# Minimum hydrogen pressure for a carbon target: limits and scaling

## Premises and threshold

I consider a precursor that delivers $n$ ligands per metal atom M to a metal surface at temperature $T$ and hydrogen pressure $P$. I want the lowest $P$ that holds the atomic ratio C/M of the film at or below a target $X$. My premises are:

1. Each adsorbed ligand independently takes one of two paths. It fragments with rate constant $k_f$ and leaves $c$ carbon atoms in the film, or it takes up one H atom and desorbs at the rate $k_h h$, where $h$ is the steady fractional hydrogen coverage.
2. Every metal atom stays. Ligands and carbon neither block sites nor change the rate constants.
3. H₂ adsorbs dissociatively on equivalent, non-interacting sites and is at equilibrium: $k_aP(1-h)^2=k_dh^2$. Both sides count molecules per site and unit time, and $K=k_a/k_d$.

The third premise gives

$$h=\frac{\sqrt{KP}}{1+\sqrt{KP}}.$$

A ligand survives to time $t$ with probability $e^{-(k_f+k_hh)t}$. Integrating the fragmentation rate over its life, I get

$$\frac{\mathrm C}{\mathrm M}=nc\int_0^\infty k_f\,e^{-(k_f+k_hh)t}\,dt=\frac{nc\,k_f}{k_f+k_hh}.$$

For $0<X<nc$, the condition $\mathrm{C/M}\le X$ is equivalent to $h\ge r$, and inverting the isotherm gives

$$r=\frac{k_f}{k_h}\left(\frac{nc}{X}-1\right),\qquad P_{\min}=\frac1K\left(\frac{r}{1-r}\right)^2\quad(r<1).\tag{1}$$

Thus $r$ is the coverage that the target demands. Since $h<1$ at every finite pressure, a target with $r\ge1$ is unreachable.

## Dimensionless groups

The quantities $k_f$, $k_h$, $P$ and $K$ involve two independent dimensions, time and pressure, so they form two groups. I also scale the carbon content by the supply $nc$:

$$\varepsilon=\frac{k_f}{k_h},\qquad s=\sqrt{KP},\qquad y=\frac{\mathrm{C/M}}{nc},\qquad x=\frac{X}{nc}.$$

Multiplying both rate constants by one factor changes nothing, and $P_{\min}$ scales as $1/K$. With $b=\varepsilon/(1+\varepsilon)$ the results become

$$y=\frac{b(1+s)}{b+s},\qquad KP_{\min}=\left[\frac{b(1-x)}{x-b}\right]^2\quad(b<x<1).\tag{2}$$

As $s$ grows, $y$ falls from 1 toward $b$. The carbon floor is therefore $nc\,b$, and $r<1$ is the same condition as $x>b$.

## Regimes of pressure

I expand the first of equations (2) in three ranges. The middle range requires $b\ll1$.

| Regime | Range | Expansion |
|---|---|---|
| Fragmentation dominates | $s\ll b$ | $y=1-s/\varepsilon+s^2/(\varepsilon b)+\dots$ |
| Hydrogenation dominates, sparse H | $b\ll s\ll1$ | $y=(b/s)(1+s-b/s+\dots)$ |
| Surface nearly saturated with H | $s\gg1$ | $y=b\,[1+(1-b)/s+\dots]$ |

The leading terms $1$, $b/s$ and $b$ meet at $s=b$ and $s=1$, which places the crossovers at

$$P_1=\frac{b^2}{K},\qquad P_2=\frac1K.$$

At $P_1$, $y=(1+b)/2$, so half of the removable carbon is gone. At $P_2$, half of the sites hold hydrogen and $y=2b/(1+b)$, less than twice the floor.

To follow the power law between them, I define the local order

$$m=-\frac{d\ln y}{d\ln P}=\frac{(1-b)\,s}{2(b+s)(1+s)}.$$

The combination $(b+s)(1+s)/s=1+b+s+b/s$ is smallest at $s=\sqrt b$. The order therefore peaks at $P=b/K$, the geometric mean of the crossovers, with

$$m_{\max}=\frac12\,\frac{1-\sqrt b}{1+\sqrt b}<\frac12.$$

At this point the corrections $s$ and $-b/s$ cancel and $y=\sqrt b$.

## Regimes of the target

The second of equations (2) has three corresponding limits.

**Loose target.** With $d=1-x$ and $(1+\varepsilon)d\ll1$,

$$KP_{\min}=\varepsilon^2d^2\,[1+2(1+\varepsilon)d+\dots].$$

**Intermediate target.** For $b\ll x\ll1$,

$$KP_{\min}=\left(\frac bx\right)^2\left(1-2x+\frac{2b}{x}+\dots\right).$$

To leading order, halving $X$ or doubling $nc$ multiplies the pressure by four. The true logarithmic slope is steeper, because $-d\ln P_{\min}/d\ln x=1/m>2$.

**Target near the floor.** Substituting $x=b(1+\delta)$ gives

$$KP_{\min}=\frac{(1-b)^2}{\delta^2}\,(1-\varepsilon\delta)^2.$$

The pressure has a double pole at the floor, with leading relative correction $-2\varepsilon\delta$.

## Regimes of the rate ratio

At fixed coverage, $y=\varepsilon/(\varepsilon+h)$, so the crossover is at $\varepsilon=h$. Well below it, $y=(\varepsilon/h)(1-\varepsilon/h+\dots)$, and well above it, $y=1-h/\varepsilon+\dots$. For large $\varepsilon$ the reachable targets shrink to the window $1-x<1/(1+\varepsilon)$.

At fixed target, $r=\varepsilon/\varepsilon_{\max}$ with $\varepsilon_{\max}=x/(1-x)$. Equation (1) then gives

$$KP_{\min}=r^2(1+2r+\dots)\quad(r\ll1),$$

$$KP_{\min}=\frac{1-2(1-r)+\dots}{(1-r)^2}\quad(1-r\ll1).$$

I place the crossover at $r=1/2$, where $P_{\min}=P_2$. There the sensitivity

$$S=\frac{\partial\ln P_{\min}}{\partial\ln\varepsilon}=\frac{2}{1-r}$$

is twice its small-$r$ limit.

## Temperature

I assume Arrhenius rate constants with equal prefactors and a fragmentation barrier higher than the hydrogenation barrier by $\Delta E>0$, so that $\varepsilon=e^{-\Delta E/k_BT}$. I also take $K\propto e^{Q/k_BT}$, with a constant adsorption heat $Q>0$ per H₂ molecule. The apparent activation energy of the threshold is then

$$E_{\mathrm{app}}=k_BT^2\,\frac{d\ln P_{\min}}{dT}=Q+\frac{2\Delta E}{1-r}.$$

For small $r$ this is $Q+2\Delta E(1+r+\dots)$. Heating raises $P_{\min}$ through both terms. For $x<1/2$, $r$ reaches 1 at the ceiling temperature

$$T^*=\frac{\Delta E}{k_B\ln(1/x-1)}.$$

Just below it, $1-r\simeq\Delta E\,(T^*-T)/(k_BT^{*2})$, so $P_{\min}$ diverges as $(T^*-T)^{-2}$.

## Numbers for nickelocene on Ni

I take Ni(C₅H₅)₂ with H₂ at 500 K, so $n=2$, and I assume that a fragmenting ring leaves all its carbon, $c$ = 5. I further assume $\Delta E$ = 0.3 eV, $Q$ = 0.9 eV and, at this temperature, $K$ = 0.01 Pa⁻¹. The results below belong to this model surface.

The rate ratio is $\varepsilon$ = 9.47 × 10⁻⁴, and the floor is C/Ni = 0.00946. The crossovers are $P_1$ = 8.94 × 10⁻⁵ Pa and $P_2$ = 100 Pa. The order peaks at 0.0946 Pa with $m_{\max}$ = 0.470.

| Target $X$ | $r$ | $P_{\min}$ (Pa) | Small-$r$ law $r^2/K$ (Pa) | $S$ |
|---|---|---|---|---|
| 1 | 0.00852 | 0.00738 | 0.00726 | 2.02 |
| 0.1 | 0.0937 | 1.07 | 0.878 | 2.21 |
| 0.02 | 0.472 | 80.1 | 22.3 | 3.79 |
| 0.01 | 0.946 | 3.02 × 10⁴ | 89.4 | 36.8 |
| 0.005 | 1.89 | unreachable | not applicable | not applicable |

The target 0.02 lies near the crossover $r=1/2$. It has $E_{\mathrm{app}}$ = 2.04 eV and $T^*$ = 560 K. Halving it multiplies the pressure by 377, against four in the inverse-square law, and lowers the ceiling to 504 K.

The carbon content leaves its plateau at $nc$ = 10 near $P_1$, falls roughly as $P^{-1/2}$, and levels off beyond $P_2$ toward the floor of 0.00946, which is why this last halving costs so much pressure. I plot C/Ni from equation (2) against $P$ at 500 K, with $\varepsilon$ = 9.47 × 10⁻⁴ and $K$ = 0.01 Pa⁻¹, together with the sparse-H law $nc\,b/s$. The points mark the four reachable targets of the table at their $P_{\min}$.

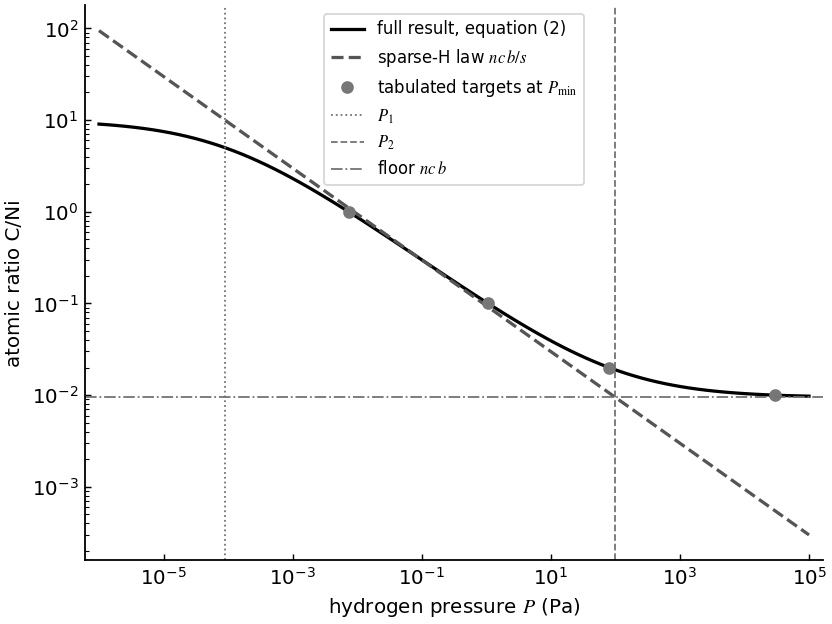

## Finite hydrogen consumption

To find the correction to the third premise, I let the ligands drain the adsorbed hydrogen. With $J$ metal atoms deposited per site and unit time, the steady balance of H atoms is

$$2k_aP(1-h)^2-2k_dh^2=nJ(1-y).$$

This adds one group, $j=nJ/(2k_d)$. The pressure that solves the balance rises with $h$, and the target still demands $h\ge r$. Setting $h=r$ and $y=x$ gives

$$P_{\min}(j)=\frac{r^2+j(1-x)}{K(1-r)^2}.$$

The condition $r<1$ is unchanged. For small $j$, I recover equation (1) with the relative correction $j(1-x)/r^2$. For large $j$, the threshold tends to $nJ(1-x)/[2k_a(1-r)^2]$, which is set by the adsorption rate and is independent of $k_d$.

The two terms in the numerator are equal when $jx^2=\varepsilon^2(1-x)$, that is, at

$$x_c=\frac{2\varepsilon}{\varepsilon+\sqrt{\varepsilon^2+4j}}.$$

With assumed values $J$ = 0.1 s⁻¹ and $k_d$ = 10000 s⁻¹, I find $j$ = 1.00 × 10⁻⁵ and a crossover target $nc\,x_c$ = 2.58. The relative correction to the tabulated pressure is 0.124 at $X$ = 1 and 4.47 × 10⁻⁵ at $X$ = 0.02. Written as $jx^2/[\varepsilon^2(1-x)]$, it decreases as the target tightens, so equation (1) is the leading term for reachable targets with $x\ll x_c$.